# Brownian noise floor of a proof-mass accelerometer

## Statement

A proof mass $m$ is held in a frame by a spring of stiffness $k$. Its displacement $z$ relative to the frame is damped by a force $-b\dot z$, with a coefficient $b$ that does not depend on frequency. The angular resonance frequency and the quality factor are defined by

$$\omega_0=\sqrt{\frac km},\qquad Q=\frac{m\omega_0}{b}.$$

If the damping medium is in classical thermal equilibrium at temperature $T$, the Brownian motion of the mass has the same spectrum as the motion that a random acceleration of the frame would produce, with the one-sided amplitude spectral density

$$a_n=\frac{\sqrt{4k_BTb}}{m}=\sqrt{\frac{4k_BT\,\omega_0}{mQ}}. \tag{1}$$

Here $k_B$ is the Boltzmann constant, and $a_n$ has the unit $\mathrm{m\,s^{-2}\,Hz^{-1/2}}$. This input-referred noise is white: it has the same value below, at and above resonance, for any $Q>0$. A constant acceleration estimated by averaging over a time $\tau$ has the standard deviation $a_n/\sqrt{2\tau}$. The range of validity is set by premises P1 to P4.

## Premises and conventions

**P1. Mechanics.** The mass is rigid and moves along one axis. The spring is linear and massless. The frame has a prescribed acceleration $a(t)$ along that axis. The displacement $z$ is measured from the rest position at $a=0$, so that a constant weight is absorbed in the origin.

**P2. Damping.** The damping medium is carried with the frame. It exerts on the mass the force $-b\dot z+F(t)$, where $b>0$ is a constant and $F$ is a stationary random force of zero mean.

**P3. Independence.** The spectral density of $F$ is a bounded, continuous function of frequency, of unspecified shape. This density and the coefficient $b$ are properties of the medium and of the surfaces exposed to it. They keep their values when $m$, $k$ or $a(t)$ is changed.

**P4. Equilibrium.** For $a=0$ the mass is in thermal equilibrium with the medium at temperature $T$. The variables $z$ and $\dot z$ then follow the classical Boltzmann distribution, whatever the values of $m$ and $k$.

Complex amplitudes refer to the time factor $e^{i\omega t}$, with $\omega=2\pi f$ and $f_0=\omega_0/2\pi$. Angle brackets denote ensemble averages. A stationary signal $y$ of zero mean has the correlation function $C_y(t)=\langle y(t')\,y(t'+t)\rangle$. Its one-sided power spectral density per hertz is defined for $f\ge0$, and the Wiener–Khinchin theorem gives its variance:

$$S_y(f)=2\int_{-\infty}^{\infty}C_y(t)\,e^{-2\pi ift}\,dt,\qquad \langle y^2\rangle=\int_0^\infty S_y(f)\,df. \tag{2}$$

The amplitude spectral density is $\sqrt{S_y}$. By (2), a constant density $S_y$ corresponds to $C_y(t)=\tfrac12S_y\,\delta(t)$. We also use the filter theorem: in the stationary state, a stable, linear, time-invariant system multiplies the power spectral density of its input by the squared modulus of its transfer function.

## Derivation

### Step 1. Equation of motion

In an inertial system the acceleration of the mass is $a+\ddot z$. By P1 and P2, Newton's second law reads $m(a+\ddot z)=-kz-b\dot z+F$, or

$$m\ddot z+b\dot z+kz=F(t)-m\,a(t). \tag{3}$$

The signal and the random force thus drive the mass through the single combination $F-ma$.

Since $m$, $b$ and $k$ are positive, both roots of $m\lambda^2+b\lambda+k=0$ have negative real parts. Free motions therefore decay, and the filter theorem applies. Inserting the time factor $e^{i\omega t}$ in (3) gives the displacement per unit force,

$$\chi(\omega)=\frac{1}{k-m\omega^2+ib\omega}=\frac{1}{k\,(1-u^2+iu/Q)},\qquad u=\frac{\omega}{\omega_0}.$$

The second form uses $m\omega^2/k=u^2$ and $b\omega/k=u/Q$. The squared modulus is

$$|\chi|^2=\frac{1}{k^2D(u)},\qquad D(u)=(1-u^2)^2+\frac{u^2}{Q^2}. \tag{4}$$

### Step 2. Two expressions for the variance

Set $a=0$. By the filter theorem $S_z=|\chi|^2S_F$. With $df=\omega_0\,du/2\pi$, equations (2) and (4) give

$$\langle z^2\rangle=\frac{\omega_0}{2\pi k^2}\int_0^\infty\frac{S_F(uf_0)}{D(u)}\,du. \tag{5}$$

By P4 the probability density of $z$ and $\dot z$ is proportional to $\exp[-(kz^2+m\dot z^2)/2k_BT]$. This is a product of two Gaussians, whose variances are the equipartition values

$$\langle z^2\rangle=\frac{k_BT}{k},\qquad\langle\dot z^2\rangle=\frac{k_BT}{m}. \tag{6}$$

The unknown spectrum $S_F$ must make (5) agree with (6).

### Step 3. The resonance integral

Let $J=\int_0^\infty du/D(u)$. From (4), $D(1/u)=D(u)/u^4$, so the substitution $u\to1/u$ turns $J$ into $\int_0^\infty u^2\,du/D(u)$. Adding the two forms gives

$$2J=\int_0^\infty\frac{1+u^2}{D(u)}\,du.$$

Now put $s=u-1/u$, which increases from $-\infty$ to $\infty$ over the range of integration. Then $ds=(1+u^2)\,du/u^2$ and $D=u^2(s^2+Q^{-2})$, so that

$$2J=\int_{-\infty}^{\infty}\frac{ds}{s^2+Q^{-2}}=\pi Q.$$

Hence, for every $Q>0$,

$$\int_0^\infty\frac{du}{D(u)}=\int_0^\infty\frac{u^2\,du}{D(u)}=\frac{\pi Q}{2}. \tag{7}$$

The function $W_Q(u)=2/[\pi QD(u)]$ is therefore a positive weight of unit area. In terms of this weight the prefactor in (5) becomes $\omega_0Q/4k^2$, which equals $1/(4kb)$ because $\omega_0Q=k/b$. Equating (5) with the first of equations (6) gives

$$\int_0^\infty S_F(uf_0)\,W_Q(u)\,du=4k_BTb. \tag{8}$$

### Step 4. The random force is white

Equation (8) fixes one weighted mean of $S_F$ for each oscillator. By P3 the oscillator may be changed while $b$ and $S_F$ stay the same. The choice $m=bQ/\omega_0$ and $k=bQ\omega_0$ realises any pair of positive values $f_0$ and $Q$, so (8) holds for all such pairs.

Fix $f_0$ and write $\Delta(u)=S_F(uf_0)-S_F(f_0)$. Because $W_Q$ has unit area, (8) becomes

$$4k_BTb-S_F(f_0)=\int_0^\infty\Delta(u)\,W_Q(u)\,du.$$

Choose any $\varepsilon>0$. By continuity there is a number $\delta$ between 0 and 1 such that $|\Delta|<\varepsilon$ for $|u-1|<\delta$. This interval contributes at most $\varepsilon$ to the modulus of the integral. Outside it, $|\Delta|$ does not exceed the upper bound $S_{\max}$ of the non-negative function $S_F$, and $D\ge(1-u^2)^2$. Therefore

$$\bigl|4k_BTb-S_F(f_0)\bigr|\le\varepsilon+\frac{2S_{\max}}{\pi Q}\int_{u\ge0,\;|u-1|\ge\delta}\frac{du}{(1-u^2)^2}.$$

The last integral is finite, since it excludes the neighbourhood of $u=1$ and its integrand falls as $u^{-4}$. It does not contain $Q$, so the second term vanishes as $Q\to\infty$. The left side depends on neither $Q$ nor $\varepsilon$, and $\varepsilon$ is arbitrary, so the left side is zero. As $f_0$ was arbitrary too,

$$S_F(f)=4k_BTb,\qquad C_F(t)=2k_BTb\,\delta(t). \tag{9}$$

This is the fluctuation–dissipation relation for a constant damping coefficient. By P3 the force spectrum does not change with $m$ or $k$, so (9) holds at the actual quality factor of the device, overdamped cases included.

The spectrum (9) also satisfies the second of equations (6), which was not used to obtain it. The velocity has the density $\omega^2S_z$, and the second integral in (7) gives

$$\langle\dot z^2\rangle=4k_BTb\,\frac{\omega_0^3}{2\pi k^2}\,\frac{\pi Q}{2}=\frac{k_BT\omega_0^2}{k}=\frac{k_BT}{m}.$$

### Step 5. Referral to the input

Define the apparent acceleration $\hat a$ as the frame acceleration that would produce the observed motion $z(t)$ if there were no random force. By (3),

$$\hat a=-\Bigl(\ddot z+\frac{\omega_0}{Q}\dot z+\omega_0^2z\Bigr)=a-\frac{F}{m}. \tag{10}$$

The error $\hat a-a$ is the random force divided by $-m$, with no factor that depends on frequency. By P3 its spectrum is the same with or without a signal. Equation (9) and $b=m\omega_0/Q$ give

$$S_a=\frac{S_F}{m^2}=\frac{4k_BTb}{m^2}=\frac{4k_BT\,\omega_0}{mQ}. \tag{11}$$

The square root $a_n=\sqrt{S_a}$ is equation (1), which completes the proof.

## Consequences

### Dependence on the spring

The first form of (1) does not contain $k$. Changing the spring at fixed $m$ and $b$ changes $\omega_0$ and $Q$ in the same proportion and leaves the floor unchanged. At fixed temperature, a floor no higher than a prescribed value $a_*$ requires $m^2/b\ge4k_BT/a_*^2$.

### Displacement noise and responsivity

By (3) the displacement per unit frame acceleration is $H=-m\chi$. From (4) and (11),

$$|H|=\frac{1}{\omega_0^2\sqrt{D(u)}},\qquad\sqrt{S_z}=\frac{a_n}{\omega_0^2\sqrt{D(u)}}. \tag{12}$$

The displacement noise tends to $a_n/\omega_0^2$ as $u\to0$, equals $Qa_n/\omega_0^2$ at $u=1$, and approaches $a_n/\omega^2$ as $u\to\infty$. The responsivity $|H|$ has the same frequency dependence. At resonance, signal and Brownian noise are therefore both $Q$ times their low-frequency values, and above resonance both fall together.

### Limit of detection

Let a constant acceleration be estimated by the mean of $\hat a$ over a time $\tau$. The error in (10) has the correlation function $\tfrac12S_a\,\delta(t)$, so the variance of the mean is

$$\sigma_a^2=\frac{1}{\tau^2}\int_0^\tau\!\!\int_0^\tau\frac{S_a}{2}\,\delta(t-t')\,dt\,dt'=\frac{S_a}{2\tau}. \tag{13}$$

If the limit of detection is defined as the acceleration equal to one standard deviation, it is $\sigma_a=a_n/\sqrt{2\tau}$. The averaging acts as a noise bandwidth of $1/(2\tau)$.

### Band in which the Brownian term dominates

Suppose that the readout adds to $z$ a white noise of density $S_r$, which is uncorrelated with $F$ and exerts no force on the mass. Uncorrelated power densities add, and division by $|H|^2$ refers their sum to the input:

$$S_{\mathrm{tot}}=S_a+\omega_0^4D(u)\,S_r.$$

The Brownian term is the larger one where $D(u)<\rho$, with $\rho=S_a/(\omega_0^4S_r)$. Write $D=u^4-2\kappa u^2+1$, where $\kappa=1-1/(2Q^2)$. The equation $D=\rho$ is then a quadratic in $u^2$ whose roots have the product $1-\rho$. For $\rho>1$ it has one positive root, and the Brownian term dominates from zero frequency up to

$$f_c=f_0\Bigl[\kappa+\sqrt{\kappa^2+\rho-1}\Bigr]^{1/2}. \tag{14}$$

### A damper with a relaxation time

The constancy of the damping coefficient in P2 cannot be dropped from the statement. To show this, let the same damper, with the same force $F$, act on the mass through a massless series spring $k_1$. The junction has the displacement $z_1$, and its force balance is $k_1(z-z_1)-b\dot z_1+F=0$. In amplitudes, $z_1=(k_1z+F)/(k_1+i\omega b)$. The force passed to the mass is

$$k_1(z_1-z)=\frac{F-i\omega bz}{1+i\omega\theta},\qquad\theta=\frac{b}{k_1}.$$

The part of this force that opposes the velocity has the coefficient $b_{\mathrm{eff}}=\operatorname{Re}[b/(1+i\omega\theta)]=b/(1+\omega^2\theta^2)$. The random part is $F/(1+i\omega\theta)$, and it enters the equation of motion together with $-ma$, as in (3). Hence

$$S_a=\frac{4k_BTb}{m^2(1+\omega^2\theta^2)}=\frac{4k_BT\,b_{\mathrm{eff}}(\omega)}{m^2}.$$

This floor follows the frequency dependence of the damping, and it reduces to (11) for $\theta=0$.

## Illustration: a nickel proof mass in air

An electroplated nickel proof mass is modelled as a rigid disc of assumed mass $m$ = 1 mg and assumed radius $R$ = 1 mm. It moves along its axis, facing a parallel wall of the frame across an assumed gap $h$ = 30 µm. The temperature is $T$ = 300 K. Air is represented by a model gas of assumed viscosity $\eta$ = 1.8 × 10⁻⁵ Pa s. All results below belong to this model.

### Damping by the air film

The gas is taken to be Newtonian, incompressible and without inertia, with no slip at the walls. The film is treated in the lubrication limit $h\ll R$ and for $|z|\ll h$, with positive $z$ widening the gap. The excess pressure $p$ vanishes at the rim and on the outer face of the disc. The film is the model's sole source of damping.

At radius $r$ and height $\zeta$ above the wall, the radial velocity $v$ obeys $\eta\,\partial^2v/\partial\zeta^2=dp/dr$, with $v=0$ at $\zeta=0$ and $\zeta=h$. The solution and its flow per unit circumference are

$$v=\frac{\zeta(\zeta-h)}{2\eta}\frac{dp}{dr},\qquad q=\int_0^hv\,d\zeta=-\frac{h^3}{12\eta}\frac{dp}{dr}.$$

Conservation of volume inside the radius $r$ requires $2\pi rq=-\pi r^2\dot z$. Thus $dp/dr=6\eta r\dot z/h^3$, and with $p(R)=0$ the pressure is $p=3\eta\dot z\,(r^2-R^2)/h^3$. The force on the disc is $\int_0^R2\pi rp\,dr=-b\dot z$, where

$$b=\frac{3\pi\eta R^4}{2h^3}. \tag{15}$$

This coefficient is independent of frequency, of $m$ and of $k$, as P2 and P3 require. Its value is $b$ = 0.00314 kg/s.

### Suspension

The disc hangs on four massless Euler–Bernoulli beams of assumed length $L$ = 600 µm, width $w$ = 20 µm and thickness $d$ = 10 µm, the thickness lying along the motion. Each beam is assumed to be a nickel crystal with a cube axis along its length. The compiled room-temperature elastic constants listed by Blaschke are $C_{11}$ = 248.1 GPa and $C_{12}$ = 154.9 GPa.

Under uniaxial stress along a cube axis, the transverse stress $C_{12}e_\parallel+(C_{11}+C_{12})e_\perp$ vanishes, where $e_\parallel$ and $e_\perp$ are the axial and transverse strains. The axial stress $C_{11}e_\parallel+2C_{12}e_\perp$ then equals $Ee_\parallel$, with

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

which gives $E$ = 129 GPa.

Each beam is clamped at the frame and keeps zero slope at the disc. With no load along its length, its deflection is the cubic $Y(x)=z\,(3x^2/L^2-2x^3/L^3)$. Its bending energy is $\tfrac12EI\int_0^L(Y'')^2dx=6EIz^2/L^3$, where $I=wd^3/12$. Equating four times this energy with $kz^2/2$ gives $k=4Ewd^3/L^3$. The values are $k$ = 47.8 N/m, $f_0$ = 1.10 kHz and $Q$ = 2.20.

### Noise floor

Equation (9) gives a force noise of 7.21 pN Hz$^{-1/2}$. By (1) the Brownian floor is

**$a_n$ = 7.21 µm s$^{-2}$ Hz$^{-1/2}$.**

The table evaluates the responsivity (12) and the displacement noise $|\chi|\sqrt{S_F}$ below, at and above resonance. Their ratio is $a_n$ in each row.

| $f/f_0$ | $\lvert H\rvert$ (nm per m s$^{-2}$) | $\sqrt{S_z}$ (pm Hz$^{-1/2}$) | Ratio (µm s$^{-2}$ Hz$^{-1/2}$) |
|---|---|---|---|
| 1/10 | 21.1 | 0.152 | 7.21 |
| 1 | 46.0 | 0.332 | 7.21 |
| 10 | 0.211 | 0.00152 | 7.21 |

By (6) the root-mean-square displacement over all frequencies is 9.31 pm. For an averaging time of 1 s, the Brownian limit of detection from (13) is 5.10 µm s$^{-2}$. With an assumed readout noise $\sqrt{S_r}$ = 0.05 pm Hz$^{-1/2}$, the ratio $\rho$ is 9.12. By (14) the Brownian term then dominates up to $f_c$ = 2.17 kHz, which lies above the resonance.

The Brownian floor $a_n$ is compared in the figure with the input-referred readout noise $\omega_0^2\sqrt{D(u)\,S_r}$ and with the total $\sqrt{S_{\mathrm{tot}}}$, for $f_0$ = 1.10 kHz, $Q$ = 2.20 and $\sqrt{S_r}$ = 0.05 pm Hz$^{-1/2}$. The floor stays flat through the resonance, whereas the readout term dips near $f_0$, where the responsivity peaks, and then rises to cross the floor at $f_c$. Beyond this crossing the total approaches the readout term, which grows as $f^2$ at high frequency.

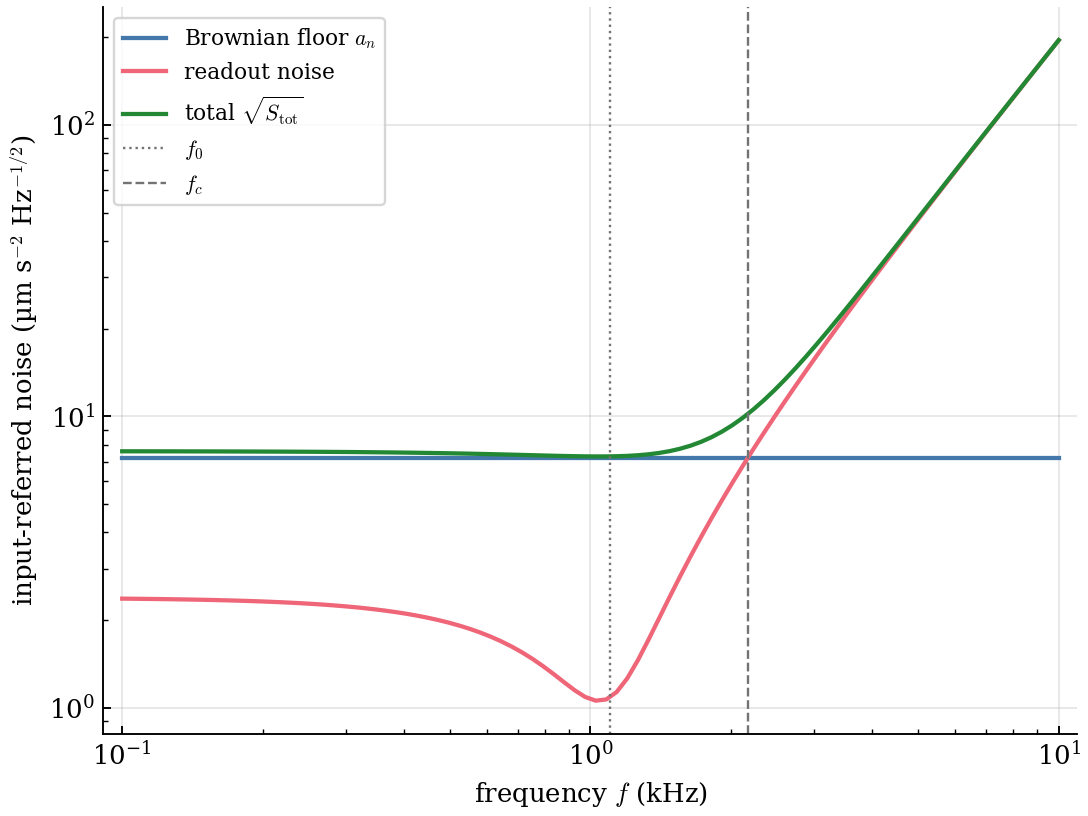

Finally, insert (15) in (1) and write the mass as $m=\pi R^2m_A$, with $m_A$ the mass per unit area:

$$a_n=\frac{1}{m_A}\sqrt{\frac{6k_BT\eta}{\pi h^3}}.$$

The elastic constants of the nickel do not appear, and the radius has cancelled. At fixed temperature and viscosity, the floor of this model falls in inverse proportion to the mass per unit area and as $h^{-3/2}$ with the gap.